# Spin uncoupling in a $^2\Sigma$ molecule and the tuning of laser magnetic resonance lines

## 1. Premises and conventions

Angular momenta are in units of $\hbar$, with Condon–Shortley phases. The static magnetic field $B\ge 0$ points along the laboratory $z$ axis.

1. The molecule is linear and in a $^2\Sigma$ state: electron spin $S=1/2$, no electronic orbital angular momentum about the axis. Nuclear spins are omitted. The rotational states $|N,M_N\rangle$ are spherical harmonics of the axis direction.
2. Within a level of given vibration and rotation the Hamiltonian is
$$H=W+\gamma\,\mathbf N\cdot\mathbf S+xS_z,\qquad x=g_s\mu_BB. \tag{1}$$
The spin-free energy $W$ does not depend on the field. The spin–rotation constant $\gamma>0$ is an energy and may differ between levels. The factor $g_s>0$ is the same in all levels. The model contains no other coupling.
3. Radiation drives electric-dipole transitions in first order. The spherical components of the dipole operator are $\mu_0C_q$, with $C_q=\sqrt{4\pi/3}\,Y_{1q}$ and $q=0,\pm1$. The constant $\mu_0$ is the permanent moment for a rotational line, or the transition moment for a vibrational band. The operator does not act on the spin.
4. In laser magnetic resonance (LMR) the source frequency $\nu_L$ is fixed, and $B$ is swept until a line coincides with it.

Level energies $E$ are measured from $W$. Abbreviate $K=N+\tfrac12$.

## 2. Reduction to 2 × 2 blocks

Write the coupling with ladder operators:

$$\mathbf N\cdot\mathbf S=N_zS_z+\tfrac12\,(N_+S_-+N_-S_+).$$

Each term commutes with $\mathbf N^2$ and leaves $M=M_N+M_S$ unchanged. So does $S_z$. Hence $N$ and $M$ are good quantum numbers at every field. For given $N$ and $M$ there are at most two product states $|M_N,M_S\rangle$:

$$|{\uparrow}\rangle=|M-\tfrac12,+\tfrac12\rangle,\qquad |{\downarrow}\rangle=|M+\tfrac12,-\tfrac12\rangle .$$

Both exist for $|M|\le K-1$. This gives $2N$ blocks of two **mixed states**. For $M=\pm K$ one of the two is missing, which leaves two **stretched states**. The count $4N+2$ equals the dimension $2(2N+1)$.

The diagonal elements come from $\gamma M_NM_S+xM_S$:

$$\langle{\uparrow}|H-W|{\uparrow}\rangle=\frac\gamma2\left(M-\frac12\right)+\frac x2=-\frac\gamma4+\frac{\gamma M+x}{2},$$

$$\langle{\downarrow}|H-W|{\downarrow}\rangle=-\frac\gamma2\left(M+\frac12\right)-\frac x2=-\frac\gamma4-\frac{\gamma M+x}{2}.$$

The off-diagonal element comes from $N_+S_-$. The spin factor is 1, and the rotational factor is

$$w=\sqrt{N(N+1)-(M-\tfrac12)(M+\tfrac12)}=\sqrt{K^2-M^2}.$$

In the basis $(|{\uparrow}\rangle,|{\downarrow}\rangle)$ the block is therefore

$$H-W=-\frac\gamma4+\frac12\begin{pmatrix}\gamma M+x&\gamma w\\ \gamma w&-(\gamma M+x)\end{pmatrix}. \tag{2}$$

## 3. Energies: the Breit–Rabi form

The matrix in (2) is traceless, so its eigenvalues are $\pm\Delta$ with $\Delta^2=(\gamma M+x)^2+\gamma^2w^2$. Insert $w^2=K^2-M^2$ and label the two branches by $\sigma=\pm1$:

$$\boxed{E_\sigma=-\frac\gamma4+\frac\sigma2\,\Delta,\qquad \Delta=\sqrt{\gamma^2\left(N+\tfrac12\right)^2+2\gamma Mx+x^2}} \tag{3}$$

At $x=0$ this gives $E_+=\gamma N/2$ and $E_-=-\gamma(N+1)/2$. These are the values of $\tfrac\gamma2[J(J+1)-N(N+1)-\tfrac34]$ for $J=N+\tfrac12$ and $J=N-\tfrac12$, where $\mathbf J=\mathbf N+\mathbf S$. The fine-structure splitting is thus $\gamma K$. With the reduced field $\xi=x/(\gamma K)$, equation (3) takes the Breit–Rabi form

$$\frac{E_\sigma}{\gamma K}=-\frac1{2(2N+1)}+\frac\sigma2\sqrt{1+\frac{4M\xi}{2N+1}+\xi^2}.$$

The stretched states are product states at every field, and their energies are the diagonal elements:

$$E=\frac{\gamma N}{2}\pm\frac x2\qquad(M=\pm K). \tag{4}$$

For $M=-K$ the root in (3) is $|x-\gamma K|$, so no fixed sign in front of it reproduces (4) at all fields. **Convention:** for a stretched state set $\sigma=\operatorname{sgn}M$ and use the signed quantity $\Delta=x+\gamma M$. Then $E_\sigma=-\gamma/4+\sigma\Delta/2$ covers all states.

## 4. Eigenstates and magnetic moments

For a mixed block define an angle $0<\theta<\pi$ by

$$\cos\theta=\frac{\gamma M+x}{\Delta},\qquad \sin\theta=\frac{\gamma w}{\Delta}. \tag{5}$$

For a stretched state set $\theta=0$. The matrix in (2) becomes

$$\Delta\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}.$$

With $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$, both non-negative, the angle-difference formulas show that its eigenvectors are

$$|+\rangle=c\,|{\uparrow}\rangle+s\,|{\downarrow}\rangle,\qquad |-\rangle=-s\,|{\uparrow}\rangle+c\,|{\downarrow}\rangle . \tag{6}$$

Differentiating $\Delta^2$ gives $d\Delta/dx=\cos\theta$. From (6), $\langle S_z\rangle=\sigma(c^2-s^2)/2$. Hence

$$\frac{dE_\sigma}{dx}=\frac\sigma2\cos\theta=\langle S_z\rangle , \tag{7}$$

in agreement with the Hellmann–Feynman theorem. The slope of a level measures its spin projection.

## 5. Weak and strong fields

For a mixed block, $\Delta^2$ vanishes at the complex points $x=\gamma(-M\pm iw)$, both of modulus $\gamma K$. The expansion in $x$ therefore converges for $x<\gamma K$, and that in $1/x$ for $x>\gamma K$. The boundary defines the **uncoupling field**

$$B_c=\frac{\gamma\,(N+\frac12)}{g_s\mu_B}. \tag{8}$$

**Weak field.** Expanding the root in (3) gives

$$E_\sigma=-\frac\gamma4+\frac{\sigma\gamma K}{2}+\frac{\sigma Mx}{2K}+\frac{\sigma w^2x^2}{4\gamma K^3}+O(x^3). \tag{9}$$

The linear term is $g_J\mu_BBM$, with $g_J=\pm g_s/(2N+1)$ for $J=N\pm\tfrac12$.

**Strong field.** Here $\Delta=x+\gamma M+\gamma^2w^2/(2x)+O(x^{-2})$, and (5) gives $\theta=\gamma w/x+O(x^{-2})$. The states (6) tend to product states with $M_S=\sigma/2$ and $M_N=M-\sigma/2$. Since $\gamma M_NM_S=\sigma\gamma M/2-\gamma/4$,

$$E_\sigma=xM_S+\gamma M_NM_S+\frac{\sigma\gamma^2w^2}{4x}+O(x^{-2}). \tag{10}$$

This is **spin uncoupling**: the labels $(J,M)$ give way to $(M_N,M_S)$. With the convention of Section 3, $\sigma/2$ is the high-field value of $M_S$ for every state, the stretched ones included.

**In between.** For a mixed block with $M<0$, the gap $\Delta$ passes through its minimum $\gamma w$ at $x=-\gamma M$. At this avoided crossing $\theta=\pi/2$, and both slopes (7) vanish.

## 6. Electric-dipole amplitudes

The operator $C_q$ has rank 1 and odd parity, so it changes $N$ by $\pm1$. Primes mark the level with $N'=N+1$, taken as the upper one. If it is the lower one, as in a P branch, the frequency shifts below change sign and the strengths and bounds stay the same.

The Wigner–Eckart theorem gives the rotational elements $d_q(m)=\langle N+1,m+q|C_q|N,m\rangle$:

$$d_0(m)=\sqrt{\frac{(N+1)^2-m^2}{(2N+1)(2N+3)}},\qquad d_{\pm1}(m)=\sqrt{\frac{(N\pm m+1)(N\pm m+2)}{2(2N+1)(2N+3)}} .$$

Set $d_q(m)=0$ for $|m|>N$. All elements are non-negative. The largest has $q=\pm1$ and $m=\pm N$, so

$$d_q^2\le\frac{N+1}{2N+3}<\frac12 . \tag{11}$$

By premise 3 the dipole connects $|{\uparrow}\rangle$ with $|{\uparrow}'\rangle$ and $|{\downarrow}\rangle$ with $|{\downarrow}'\rangle$, where $M'=M+q$. Call these two elements

$$a=d_q(M-\tfrac12),\qquad b=d_q(M+\tfrac12).$$

The states (6) then give the amplitudes $A_{\sigma'\sigma}=\langle\sigma'|C_q|\sigma\rangle$:

$$\begin{aligned}A_{++}&=a\,c'c+b\,s's, & A_{--}&=a\,s's+b\,c'c,\\ A_{+-}&=b\,s'c-a\,c's, & A_{-+}&=b\,c's-a\,s'c.\end{aligned} \tag{12}$$

The strength of a line is $\mu_0^2A^2$. The four squares add up to $a^2+b^2$, so the field redistributes strength without changing the total.

Name the lines by their high-field character: **spin-conserving** for $\sigma'=\sigma$, **spin-flip** for $\sigma'=-\sigma$. At high field $c\to1$ and $s\simeq\gamma w/(2x)$. Then $A_{++}\to a$ and $A_{--}\to b$, while

$$A_{+-}=\frac{b\gamma'w'-a\gamma w}{2x}+O(x^{-2}),\qquad A_{-+}=\frac{b\gamma w-a\gamma'w'}{2x}+O(x^{-2}). \tag{13}$$

The spin-flip strengths fall at least as fast as $B^{-2}$. The rule $\Delta M_S=0$ is the high-field limit of (12).

## 7. Tuning of the lines

A line lies at $h\nu=W'-W+E'_{\sigma'}-E_\sigma$. Define its dimensionless tuning rate $t$ and use (7):

$$t=\frac{h}{g_s\mu_B}\frac{d\nu}{dB}=\frac12\left(\sigma'\cos\theta'-\sigma\cos\theta\right),\qquad |t|\le1 . \tag{14}$$

To obtain the total shift, separate the free-spin Zeeman energy from each level:

$$E_\sigma(x)=E_\sigma(0)+\frac\sigma2\,[x-u(x)],\qquad u(x)=x+\Delta(0)-\Delta(x).$$

For a stretched state $u=0$. For a mixed state $u(0)=0$ and $du/dx=1-\cos\theta>0$, and the strong-field expansion gives $u\to\gamma(K-M)$. Since $M\ge-(K-1)$, every state obeys

$$0\le u\le2N\gamma . \tag{15}$$

Let $\delta\nu=\nu(B)-\nu(0)$ be the shift of a line from its own zero-field position.

**Spin-conserving lines.** The terms in $x$ cancel, because $g_s$ is the same in both levels:

$$h\,\delta\nu=\frac\sigma2\,(u-u'),\qquad |h\,\delta\nu|\le\max(N\gamma,\,N'\gamma'). \tag{16}$$

The bound follows from (15) and holds at every field. For a line between two mixed states the shift saturates at

$$h\,\delta\nu_\infty=\frac\sigma2\left[\gamma(K-M)-\gamma'(K'-M')\right].$$

If $\gamma'=\gamma$, then $K'=K+1$ and $M'=M+q$ reduce this to $\sigma\gamma(q-1)/2$. Its magnitude is $0$, $\gamma/2$ or $\gamma$, whatever the value of $N$. Inserting $\cos\theta\simeq1-\gamma^2w^2/(2x^2)$ in (14) shows how the tuning dies away:

$$t=\frac{\sigma\,(\gamma^2w^2-\gamma'^2w'^2)}{4x^2}+O(x^{-3}).$$

**Spin-flip lines.** The terms in $x$ add:

$$h\,\delta\nu=\sigma'\left[x-\tfrac12(u+u')\right]. \tag{17}$$

These lines tune without limit, with $|t|\to1$, but by (13) they lose their strength as they do so.

## 8. The condition for LMR

The trade between strength and tuning can be stated as an inequality. Expanding both sides verifies the identity

$$\Delta^2-\frac{w^2x^2}{K^2}=\left(\gamma K+\frac{Mx}{K}\right)^2 .$$

For a mixed state it implies $\Delta\ge wx/K$, and so $\sin\theta\le\gamma K/x$ by (5). Let $\Gamma$ be the larger of the two fine-structure splittings, and define

$$\Gamma=\max(\gamma K,\,\gamma'K'),\qquad \varepsilon=\frac{\Gamma}{x}.$$

A level with $N=0$ has no mixed state and is left out of the maximum.

Suppose $\varepsilon<1$. Then $x+\gamma M>0$ for every mixed state, so $\cos\theta>0$ and

$$1-\cos\theta=\frac{\sin^2\theta}{1+\cos\theta}\le\varepsilon^2,\qquad s^2=\frac{1-\cos\theta}{2}\le\frac{\varepsilon^2}{2}.$$

The same holds for the primed level, and for stretched states, where $\theta=0$. There are two cases.

- **Spin-conserving line.** Both cosines in (14) lie between $1-\varepsilon^2$ and 1, so $|t|\le\varepsilon^2/2$. Also $c'c+s's=\cos[(\theta'-\theta)/2]\le1$, so (11) and (12) give $A^2\le1/2$.
- **Spin-flip line.** The amplitude in (12) is a difference of two non-negative terms and cannot exceed the larger one in magnitude. Hence $|A|\le\max(a,b)\max(s,s')$, and (11) gives $A^2\le\varepsilon^2/4$. Also $|t|\le1$.

In both cases

$$\boxed{A^2\,|t|\le\frac14\left(\frac{\Gamma}{g_s\mu_BB}\right)^2\qquad\text{for }g_s\mu_BB>\Gamma} \tag{18}$$

Two consequences follow under premises 1–4.

**Field range.** Suppose a measurement requires $A^2|t|\ge p$, with $0<p\le1/4$. Then

$$\Gamma\ge2\sqrt p\;g_s\mu_BB .$$

For $\varepsilon<1$ this is (18), and for $\varepsilon\ge1$ it holds because $2\sqrt p\le1$. A line that is both strong and tunable needs a fine-structure splitting comparable with the Zeeman energy, or larger. The condition is one-sided: for $B\to0$ the angles obey $\cos\theta=M/K$ in mixed states, so $A$ and $t$ become independent of the size of $\gamma$.

**Frequency range.** Let the source be detuned by $D=h[\nu_L-\nu(0)]$ from a line, with $|D|>\Gamma$. By (16) a spin-conserving line cannot reach it at any field. A spin-flip line needs $x\ge|D|$, because $|t|\le1$. At resonance its strength therefore obeys

$$A^2\le\frac{\Gamma^2}{4D^2}. \tag{19}$$

## 9. Illustration: $N=1$ in a model of the CaF kind

Take a model $^2\Sigma$ diatomic radical standing in for CaF, without hyperfine structure. Its assumed parameters are $\gamma/h$ = 40 MHz in $N=1$ and $g_s$ = 2. All numbers below belong to this model. The fine-structure splitting is $\Gamma/h=3\gamma/(2h)$ = 60 MHz, and the free-spin tuning rate is $g_s\mu_B/h$ = 28.0 MHz/mT. Equation (8) gives $B_c$ = 2.14 mT.

Consider the two $q=0$ lines from $N=0$, $M=-\tfrac12$ to the mixed pair $N'=1$, $M'=-\tfrac12$. In this section $\gamma$, $\Delta$ and $\theta$ refer to the upper level:

$$\Delta=\sqrt{\tfrac94\gamma^2-\gamma x+x^2},\qquad \cos\theta=\frac{x-\gamma/2}{\Delta}.$$

The lower state is stretched, with $\sigma=-1$ and $E=-x/2$, and $b=1/\sqrt3$. Thus $\sigma'=+1$ is the spin-flip line and $\sigma'=-1$ the spin-conserving line. Measure positions from the spin-free line, $y=h\nu-(W'-W)$, and define the relative strength $f=A^2/b^2$. Equations (3), (12) and (14) give, with subscript $\sigma'$,

$$y_\pm=-\frac\gamma4+\frac x2\pm\frac\Delta2,\qquad f_\pm=\frac{1\mp\cos\theta}{2},\qquad t_\pm=\frac{1\pm\cos\theta}{2}. \tag{20}$$

For each line $f+t=1$: what it gains in tuning rate it loses in strength.

| $B$ (mT) | $x/\gamma$ | $y_-/h$ (MHz) | $y_+/h$ (MHz) | $f_+=t_-$ |
|---|---|---|---|---|
| 0 | 0 | −40 | 20 | 0.667 |
| 1 | 0.700 | −24.6 | 32.6 | 0.430 |
| 3 | 2.10 | −10.7 | 74.7 | 0.125 |
| 10 | 7.00 | −3.04 | 263 | 0.0114 |
| 100 | 70.0 | −0.288 | 2780 | 1.04 × 10⁻⁴ |

The spin-conserving line moves from $y=-\gamma$ towards $y=0$. Its whole tuning range is 40 MHz.

The product $ft=\tfrac14\sin^2\theta$ peaks at the avoided crossing $x=\gamma/2$, which lies at 0.714 mT. Both $f$ and $t$ are at least $1/4$ while $|\cos\theta|\le\tfrac12$, that is, for $x\le\gamma\,(\tfrac12+\sqrt{2/3})$. This window ends at 1.88 mT, below $B_c$.

The field $B$ runs on a logarithmic axis in the plot of the relative strength $f_+$, the tuning rate $t_+$ and their product for the spin-flip line, with $\gamma/h$ = 40 MHz and $g_s$ = 2; for the spin-conserving line $f$ and $t$ are interchanged. Strength and tuning rate cross at the avoided crossing, where their product reaches its maximum of $1/4$. Beyond $B_c$ the spin uncouples, and the line approaches the free-spin rate $t=1$ while its strength falls towards zero.

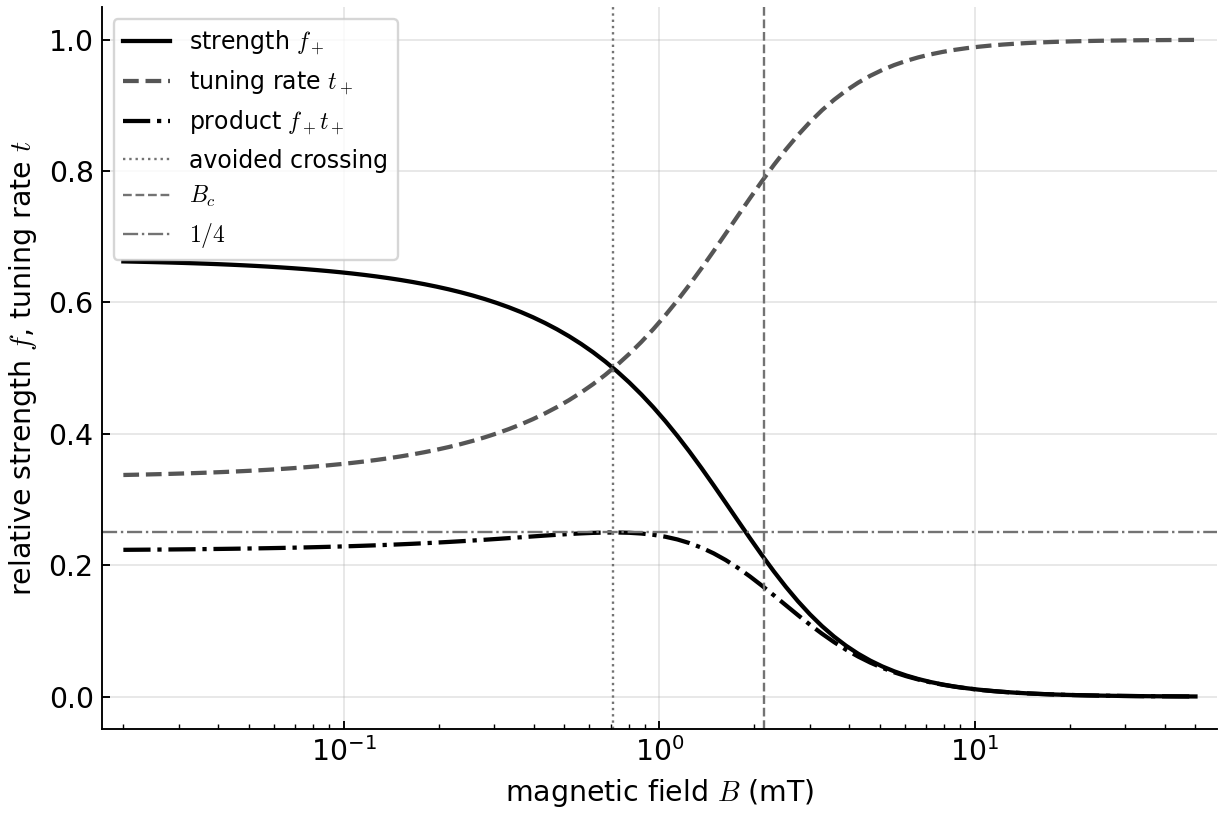

To find the resonance field for a source at offset $y$, square the first relation in (20):

$$\left(2y+\frac\gamma2-x\right)^2=\frac94\gamma^2-\gamma x+x^2 .$$

The terms in $x^2$ cancel, leaving $4xy=4y^2+2\gamma y-2\gamma^2$. Solve for $x$, then use $t=dy/dx$ and $f=1-t$:

$$x=\frac{(y+\gamma)(y-\gamma/2)}{y},\qquad t=\frac{2y^2}{2y^2+\gamma^2},\qquad f=\frac{\gamma^2}{2y^2+\gamma^2}. \tag{21}$$

A solution with $x\ge0$ exists for $-\gamma\le y<0$, on the spin-conserving line, and for $y\ge\gamma/2$, on the spin-flip line.

Place the source at $y/h$ = 1000 MHz. The spin-conserving line cannot reach it. The spin-flip line starts at $y=\gamma/2$, so its detuning is $D/h$ = 980 MHz. By (21) it comes into resonance at $B$ = 36.4 mT, or 17.0 times the uncoupling field. There it tunes at the rate $t$ = 0.9992 and has the relative strength $f$ = 7.99 × 10⁻⁴. This corresponds to $A^2$ = 2.66 × 10⁻⁴, below the bound 9.37 × 10⁻⁴ set by (19).